\section*{Solvent removal before bonding and entrapment afterwards}

\subsection*{Problem 1: The open film}

\textbf{Lecturer:} A polymer film of constant thickness $h$ lies on an impermeable wafer, with its rim sealed. Solvent starts at uniform concentration $c_0$ and diffuses with constant $D$. The free surface is held at zero concentration. Find the fraction $F(t)$ still in the film, and the bake time that brings it down to a target $f$.

\textbf{Student:} The average molecule starts at depth $h/2$, so surely $h/2$ sets the time.

\textbf{Solution. Lecturer:} The slowest mode decides, and it spans the whole depth. Measure $z$ upward from the wafer. Then
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial z^2},\qquad \left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(h,t)=0 .
\end{equation}
The modes are $\cos(k_nz)$ with $k_n=(2n+1)\pi/(2h)$ and $n=0,1,2,\dots$ Each decays at the rate $Dk_n^2$. Projecting the uniform start on them gives
\begin{equation}
\frac{2}{h}\int_0^h c_0\cos(k_nz)\,dz=\frac{4(-1)^n}{(2n+1)\pi}\,c_0 .
\end{equation}
The depth average of $\cos(k_nz)$ is $2(-1)^n/[(2n+1)\pi]$. The product of the two factors is the weight of each mode in the retained amount:
\begin{equation}
F(t)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2t/\tau_o},\qquad \tau_o=\frac{4h^2}{\pi^2D}.
\label{open}
\end{equation}

\textbf{Student:} You will now keep one term. What entitles you to do that?

\textbf{Lecturer:} Divide the other terms by the first. Each exponent is then at least $8t/\tau_o$ in size, and $\sum_{n\ge1}(2n+1)^{-2}=\pi^2/8-1$, so
\begin{equation}
0<\frac{F(t)}{(8/\pi^2)e^{-t/\tau_o}}-1\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau_o}.
\label{rest}
\end{equation}
The right side vanishes at late times. Setting the first term equal to $f<8/\pi^2$ gives the bake time
\begin{equation}
t_b=\tau_o\ln\frac{8}{\pi^2f}.
\label{bake}
\end{equation}

\subsection*{Problem 2: The bonded layer}

\textbf{Lecturer:} At time $t_b$ an impermeable carrier closes the top, and the rim of the disk, at radius $R$, is opened and held at zero concentration. Find the fraction $G(s)$ of the trapped solvent that remains a time $s$ after bonding.

\textbf{Student:} The bake leaves more solvent near the wafer than near the top. You cannot start from a uniform layer.

\textbf{Solution. Lecturer:} The depth average $\bar c(r,s)$ does start uniform, because the baked profile depends on $z$ alone. Average the diffusion equation over $z$. The vertical term integrates to the difference of the slopes at the two faces, and both slopes are zero. What remains is
\begin{equation}
\frac{\partial\bar c}{\partial s}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\bar c}{\partial r}\right),\qquad \bar c(R,s)=0,\qquad \bar c(r,0)=F(t_b)\,c_0 .
\end{equation}
The modes regular at the centre are $J_0(j_nr/R)$, where $j_n$ is the $n$th positive zero of $J_0$, now with $n=1,2,\dots$ With $x=r/R$,
\begin{equation}
\int_0^1xJ_0(j_nx)\,dx=\frac{J_1(j_n)}{j_n},\qquad \int_0^1xJ_0^2(j_nx)\,dx=\frac{J_1^2(j_n)}{2}.
\end{equation}
A uniform start of height 1 therefore has coefficients $2/[j_nJ_1(j_n)]$, and each mode has disk average $2J_1(j_n)/j_n$. Multiplying,
\begin{equation}
G(s)=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\,e^{-j_n^2Ds/R^2},\qquad \tau_e=\frac{R^2}{j_1^2D},
\label{edge}
\end{equation}
where $\tau_e$ is the slowest time and $j_1^2=5.783$.

\subsection*{Problem 3: The price of closing the top}

\textbf{Lecturer:} Compare the two slowest times at equal $D$.

\textbf{Student:} The top face has area $\pi R^2$ and the rim $2\pi Rh$. The exit shrinks by a factor $R/(2h)$, so the time should grow by that factor, to the first power.

\textbf{Solution. Lecturer:} That counts the area and leaves out the gradient. For the same concentration, the gradient toward the exit scales as $1/h$ in the open film and as $1/R$ in the bonded one. This supplies a second factor $R/h$. The modes fix the coefficient:
\begin{equation}
\frac{\tau_e}{\tau_o}=\frac{\pi^2}{4j_1^2}\left(\frac{R}{h}\right)^2=0.427\left(\frac{R}{h}\right)^2 .
\label{ratio}
\end{equation}

\textbf{Student:} And if the bonded stack sits at another temperature?

\textbf{Lecturer:} Let its diffusivity be $D'$. Since $\tau_e$ is inversely proportional to the diffusivity, the ratio is multiplied by $D/D'$.

\subsection*{Problem 4: Bumps under the coat}

\textbf{Lecturer:} Smooth, impermeable bumps stand on the wafer, and the coat buries them under a flat surface at height $h$. They have no overhang: a vertical line drawn upward from any point of the polymer stays in polymer up to the surface. Show how the bumps shift the two results.

\textbf{Student:} They are obstacles. They must slow the bake, and then equation \eqref{bake} is too optimistic.

\textbf{Solution. Lecturer:} Take the open film first. Let $C(z,t)$ be the flat-film solution and $c$ the solution with bumps. $C$ starts uniform and its exit is at the top, so $\partial C/\partial z\le0$. On a bump, the normal $\mathbf n$ pointing out of the polymer has $n_z\le0$. The difference $w=C-c$ obeys the diffusion equation, is zero at the start and at the free surface, and satisfies
\begin{equation}
\frac{\partial w}{\partial n}=n_z\frac{\partial C}{\partial z}\ge0
\end{equation}
on the bumps, with $\partial w/\partial n=0$ on the wafer and the sealed rim. By the maximum principle $w\ge0$, so $c\le C$ at every point.

\textbf{Student:} But there is less polymer too. The fraction could still rise.

\textbf{Lecturer:} Let $a(z)$ be the share of the area that is polymer at height $z$. Without overhang $a$ never decreases with $z$, while $C$ never increases. Hence $[a(z)-a(z')][C(z)-C(z')]\le0$. Integrating over both heights gives
\begin{equation}
\frac{\int_0^h aC\,dz}{\int_0^h a\,dz}\le\frac1h\int_0^h C\,dz .
\end{equation}
The left side bounds the retained fraction with bumps, and the right side is $c_0F(t)$. The fraction with bumps is therefore at most $F(t)$ at every time. Its slowest mode has one sign and so a nonzero weight, which means that its decay time is at most $\tau_o$.

\textbf{Student:} Then the bumps help after bonding as well?

\textbf{Lecturer:} There the bound runs the other way. The slowest rate is the minimum of a quotient over functions $u$ that vanish at the rim:
\begin{equation}
\frac1\tau=\min_u\frac{D\int|\nabla u|^2\,dV}{\int u^2\,dV},
\end{equation}
with both integrals over the polymer. Insert $u=J_0(j_1r/R)$. Let the bumps form identical cells whose pitch tends to zero relative to $R$. Both integrals then carry the same polymer volume per area, which cancels. The quotient tends to $j_1^2D/R^2$, so in this limit $\tau\ge\tau_e$. The bumped coat has a ratio of slowest times at least as large as equation \eqref{ratio} gives.

\subsection*{Problem 5: A thick coat over solder bumps}

\textbf{Lecturer:} The coat is 100 $\mu$m thick and covers solder bumps of the kind in Problem 4. Assume a wafer radius of 150 mm and $D=10\ \mu\mathrm{m}^2/\mathrm{s}$, both before and after bonding. The target is 1 percent of the initial solvent. Find a sufficient bake time, and the cost of leaving the removal until after bonding.

\textbf{Solution. Student:} From equation \eqref{open}, $\tau_o$ is 405 s. Equation \eqref{bake} then gives a bake of 1780 s, or 29.7 minutes.

\textbf{Lecturer:} Check the terms you dropped.

\textbf{Student:} The bound in equation \eqref{rest} evaluates to 1.3 × 10⁻¹⁶, so the flat film meets the target to the figures printed. By Problem 4 the bumped coat retains no more than the flat one. Still, I would rather bond early and let the rest leave through the rim.

\textbf{Lecturer:} Work out the slowest time for that.

\textbf{Student:} Equation \eqref{edge} gives $\tau_e$ as 12.3 years of 365 days. The ratio $\tau_e/\tau_o$ is 9.60 × 10⁵.

\textbf{Lecturer:} Now price a further factor of ten in the slowest mode, which takes $\ln 10$ decay times.

\textbf{Student:} With the top open it takes at most 15.6 minutes. Once bonded, in the fine-pitch limit, it takes at least 28.4 years. In this model the solvent has to leave before the carrier goes on.

The plot below shows $F(t)$ and $G(s)$ for flat layers with $h=100\ \mu$m, $R=150$ mm and $D=10\ \mu\mathrm{m}^2/\mathrm{s}$, each as a fraction of the solvent present at its own start. By the time $t_b$ the open film is nearly empty, while a bonded layer left for the same time has lost almost nothing.

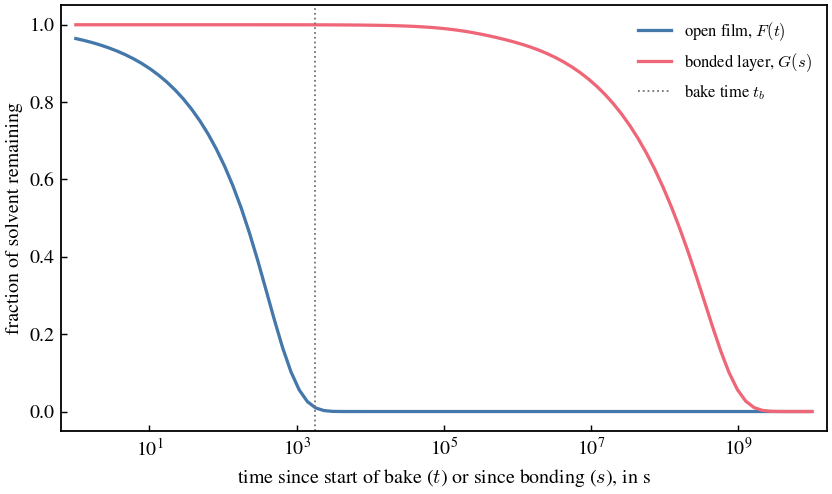

